APPENDIX. ION ENERGIES AT A GLOW CATHODE WITH RESONANT CHARGE EXCHANGE

1. Statement and conventions

A plane cathode fall of thickness d and voltage V_c separates the plasma from the cathode. The distance s runs from the edge of the fall (s = 0) to the cathode (s = d), and ξ = s/d. The electric field points towards the cathode and grows linearly from zero at the edge:

E(s) = 2V_c s/d².   (1)

Its integral from 0 to d is V_c. The elementary charge is e, the ions are singly charged, and M is their mass. Resonant charge exchange has a constant mean free path λ, and

κ = d/λ.

An ion that reaches the cathode with kinetic energy ε has the reduced energy u = ε/(eV_c). Distributions are distributions of flux: f(u) du is the fraction of all ions striking the cathode that have exchanged charge at least once in the fall and arrive between u and u + du. The result to be derived, named after Davis and Vanderslice, is

f(u) = (κ/2) (1 − u)^(−1/2) exp{−κ[1 − (1 − u)^(1/2)]},  0 ≤ u < 1,   (2)

together with a fraction exp(−κ) that crosses the fall without a collision and arrives at u = 1. The complete distribution is therefore f(u) + exp(−κ) δ(u − 1), where the delta function counts with its full weight.

The ions enter with a small kinetic energy u₀eV_c, and the limit u₀ → 0 is taken at the end. A positive u₀ is needed because the field vanishes at s = 0. An uncollided ion has the speed [2eV_c(ξ² + u₀)/M]^(1/2) at ξ, so its transit time is

d [M/(2eV_c)]^(1/2) arsinh(u₀^(−1/2)).

This is finite for every u₀ > 0 and diverges for u₀ = 0. The flux distribution at the cathode nevertheless has a finite limit, as both derivations show.

The worked case is a model of a reactive-sputtering plasma: N₂⁺ ions in nitrogen in front of a titanium cathode, with κ = 10 and an assumed fall voltage of 400 V. The collision is N₂⁺ + N₂ → N₂ + N₂⁺. The moving ion becomes a fast neutral molecule, and the molecule it meets becomes an ion at rest. The cathode material does not enter the formulas.

2. First derivation: the place of the last exchange

This route sorts the arriving ions by the place where each of them was created.

Step 1: the flux is uniform. An exchange replaces one ion by another at the same place. With no ionisation and no other loss in the fall, the number of ions is conserved. In a steady, plane fall the ion flux Γ is then the same at every s. The field drives every ion towards the cathode, so Γ is also the flux that strikes it.

Step 2: the rate of creation. An ion that crosses a layer of thickness ds exchanges charge there with probability ds/λ, whatever its energy. Per unit area and time the layer thus creates

Γ ds/λ   (3)

ions at rest.

Step 3: survival. Follow the ions created at s, and let φ(s′) be the flux of those that have not exchanged again on reaching s′ > s. Each further layer removes the fraction ds′/λ, so dφ/ds′ = −φ/λ. The fraction that reaches the cathode as the same ions is

exp[−(d − s)/λ] = exp[−κ(1 − ξ)].   (4)

Step 4: the energy on arrival. An ion that starts at rest at s and has no further collision gains the work of the field from s to d:

ε = e ∫ₛᵈ (2V_c s′/d²) ds′ = eV_c(1 − ξ²),  so that u = 1 − ξ².   (5)

Step 5: change of variable. The product of (3) and (4), divided by Γ, is the fraction of arriving ions whose last exchange took place between ξ and ξ + dξ:

κ exp[−κ(1 − ξ)] dξ.   (6)

Equation (5) maps 0 < ξ ≤ 1 one to one onto 0 ≤ u < 1, with

ξ = (1 − u)^(1/2) and |dξ/du| = 1/[2(1 − u)^(1/2)].

Inserting both in (6) gives (2).

Step 6: ions without an exchange. The survival law of step 3, applied to the ions that enter at s = 0, gives the fraction exp(−κ). These ions arrive at u = 1 + u₀, which tends to 1. This completes the derivation.

The integral of (2) follows from (6). The fraction of ions arriving with reduced energy below u is

P(u) = 1 − exp{−κ[1 − (1 − u)^(1/2)]},  0 ≤ u < 1.   (7)

As u → 1 this tends to 1 − exp(−κ), and the uncollided ions supply the missing exp(−κ). The complete distribution is therefore normalised to one.

The shape follows from the logarithmic derivative of (2):

d(ln f)/du = [1 − κ(1 − u)^(1/2)]/[2(1 − u)].   (8)

For κ > 1 the distribution falls from f(0) = κ/2 to a minimum at u_m = 1 − 1/κ², where f = (κ²/2) exp(1 − κ). Above u_m it rises and diverges at u = 1 as (1 − u)^(−1/2). The divergence comes from the vanishing field at the edge: near ξ = 0, equation (5) compresses an interval dξ into the much smaller interval |du| = 2ξ dξ. The singularity is integrable. By (7), the collided ions above u_m make up the fraction exp(−κ)[exp(1) − 1].

For large κ at fixed κu, the bracket in (2) obeys κ[1 − (1 − u)^(1/2)] → κu/2, and the distribution becomes

f(u) → (κ/2) exp(−κu/2).   (9)

This is the law for a uniform field equal to the field at the cathode, E(d) = 2V_c/d, because the energy gained over one mean free path is then eE(d)λ = 2eV_c/κ.

The reduced energy u is varied in the plot of f(u) from (2) for fixed κ = 3 and κ = 10, with the uniform-field law (9) for κ = 10 as a comparison. For κ = 10 the two laws nearly coincide at low energies, while at u = 0.8 equation (2) gives 0.0444 and (9) gives 0.0916. The curve for κ = 3 passes through its minimum and turns upwards; for κ = 10 the minimum lies at u = 0.99, just beyond the plotted range.

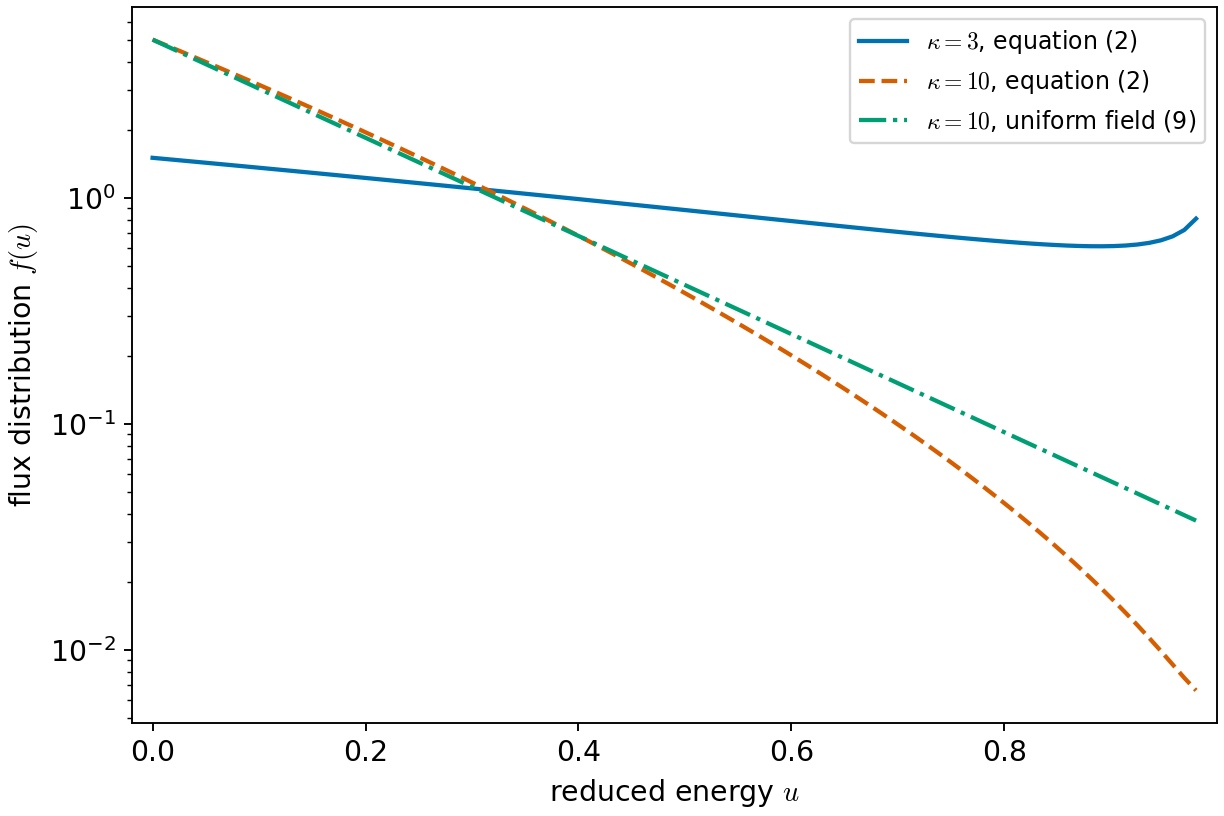

For the nitrogen model the formulas give these values:

ε (eV) | u | f(u) | fraction arriving above u
40 | 0.1 | 3.15 | 0.599
120 | 0.3 | 1.17 | 0.195
200 | 0.5 | 0.378 | 0.0535
320 | 0.8 | 0.0444 | 0.00397

The last column includes the uncollided fraction, which is 4.54 × 10⁻⁵. Setting P = 1/2 in (7) gives the median u = 1 − (1 − ln 2/κ)², or 53.5 eV. The minimum of f lies at 396 eV, where f = 0.00617.

3. Second derivation: the kinetic equation and its Laplace transform

This route balances the ions in phase space at every plane. It uses neither the place of the last exchange nor a survival probability.

Step 1: the kinetic equation. Let F(s, v) dv be the number of ions per unit volume with velocity between v and v + dv towards the cathode. In the steady state, for v > 0,

v ∂F/∂s + (eE/M) ∂F/∂v = −(v/λ) F.   (10)

The right side is the loss by exchange, at the frequency v/λ. The lost ions reappear at v = 0 at the rate Γ/λ per unit volume, with Γ = ∫ vF dv. The field carries them from there to positive velocities, which fixes the boundary value

(eE/M) F(s, 0+) = Γ/λ.   (11)

Integrating (10) over v and using (11) gives dΓ/ds = Γ/λ − Γ/λ = 0, so the flux is constant.

Step 2: energy as the variable. Let w = Mv²/(2eV_c) be the reduced kinetic energy at the plane ξ, and let g(ξ, w) dw = vF dv/Γ be the normalised flux distribution there. Since dw = Mv dv/(eV_c), it follows that g = eV_c F/(MΓ). Dividing (10) by v, multiplying by d and using Ed/V_c = 2ξ from (1) gives

∂g/∂ξ + 2ξ ∂g/∂w = −κg,   (12)

and (11) becomes

2ξ g(ξ, 0+) = κ.   (13)

The entering ions give the initial condition g(0, w) = δ(w − u₀).

Step 3: Laplace transform. Define G(ξ, p) = ∫ exp(−pw) g(ξ, w) dw, taken over w ≥ 0, for p ≥ 0. Equation (12) is read as a balance of measures: it is multiplied by exp(−pw) and integrated, and the derivative with respect to w is moved onto the exponential. This covers the delta function and integrable singularities of g. The boundary at w = 0 contributes −2ξ g(ξ, 0+) = −κ, and no ions are present at arbitrarily high energy. Hence

dG/dξ + (κ + 2pξ) G = κ,  G(0, p) = exp(−pu₀).   (14)

The partial differential equation has become a linear ordinary one. At p = 0 its solution is G = 1, which confirms the normalisation at every plane.

Step 4: solution. The integrating factor is exp(κξ + pξ²), because its logarithmic derivative is κ + 2pξ. Multiplying (14) by it and integrating from 0 to ξ gives

G(ξ, p) = exp[−κξ − p(ξ² + u₀)] + κ ∫₀^ξ exp[−κ(ξ − η) − p(ξ² − η²)] dη.   (15)

Step 5: inversion. In the integral put w = ξ² − η². Then η = (ξ² − w)^(1/2) and |dη| = dw/[2(ξ² − w)^(1/2)], and the integral takes the form of a Laplace transform over 0 ≤ w < ξ². A finite measure on w ≥ 0 is determined uniquely by its Laplace transform. The part of g due to collided ions is therefore

g_c(ξ, w) = (κ/2)(ξ² − w)^(−1/2) exp{−κ[ξ − (ξ² − w)^(1/2)]},  0 ≤ w < ξ²,   (16)

and the first term of (15) is the transform of exp(−κξ) δ(w − ξ² − u₀).

Step 6: the cathode. At ξ = 1 the local energy w is the arrival energy u. Equation (16) then becomes (2), and the delta function becomes the fraction exp(−κ) at u = 1 + u₀, which tends to 1. This completes the second derivation.

The transform also supplies the moments. Let m₁(ξ) = −∂G/∂p at p = 0 be the mean reduced energy of the flux at ξ, including the uncollided ions. Differentiating (14) and letting u₀ → 0 gives

dm₁/dξ + κm₁ = 2ξ,  m₁(0) = 0,   (17)

with the solution

m₁(ξ) = 2ξ/κ − 2[1 − exp(−κξ)]/κ².   (18)

The second derivative of (14) gives dm₂/dξ + κm₂ = 4ξm₁ for the mean square m₂, with m₂(0) = 0. At the cathode its solution is

m₂(1) = 8/κ² − 24/κ³ + 24/κ⁴ + exp(−κ)(4/κ² − 24/κ⁴).   (19)

For the nitrogen model the mean arrival energy is 72.0 eV, and the standard deviation, [m₂(1) − m₁(1)²]^(1/2) eV_c, is 64.5 eV. By (18) the mean equals eE(d)λ times the factor 1 − [1 − exp(−κ)]/κ, here 0.900.

Integrating (17) over the fall gives an energy balance:

m₁(1) + κ ∫₀¹ m₁ dξ = 1.   (20)

Each ion crossing the fall stands for an energy eV_c supplied by the field. The first term is the part that the ions bring to the cathode. The second is the part handed to fast neutral molecules, because κ dξ exchanges per unit flux take place in dξ and each passes on the mean energy m₁ eV_c. In the model the fast molecules receive the fraction 0.820 of the supplied energy at their creation.

4. What each route assumes

Both routes rest on the following premises.

(a) The fall is plane and steady, with the field (1).
(b) Resonant charge exchange is the sole collision of the ions. Its mean free path depends neither on energy nor on position.
(c) Each exchange leaves the new ion at rest. The thermal motion of the gas is thereby set to zero.
(d) No ions are created by ionisation in the fall, and none are lost there. All ions enter at the edge.
(e) The entry energy tends to zero.

The first route uses (b) twice: in the creation rate (3), and in the exponential survival law (4). If λ depended on energy, the creation rate at s would require the energy distribution at s, which this route does not determine. The field enters through the map (5) alone. For another field directed towards the cathode, let Φ(ξ) be the fraction of V_c that lies between the edge and ξ, with Φ increasing from 0 to 1 and Φ′ > 0 for ξ > 0. The same steps then give

f(u) = κ exp[−κ(1 − ξ)]/Φ′(ξ),  with ξ fixed by Φ(ξ) = 1 − u.

The linear field has Φ = ξ² and returns (2).

The second route assumes a one-particle kinetic equation in which exchange acts as a loss at every v > 0 and as a source at v = 0. It also relies on the uniqueness of the Laplace transform of a finite measure. It uses (b) in equation (14): because κ is constant, the transform of the loss term κg is κG. Premise (e) enters as the initial condition. If the entering ions have a distribution with transform G₀(p), the first term of (15) at the cathode becomes exp(−κ − p) G₀(p), and the integral is unchanged. A spread of entry energies thus alters the uncollided part and leaves f(u) as it stands.

The two routes share premises (a) to (e) and differ in the mathematics that follows. Their agreement therefore tests the derivation of (2) from these premises, and does not test the premises themselves.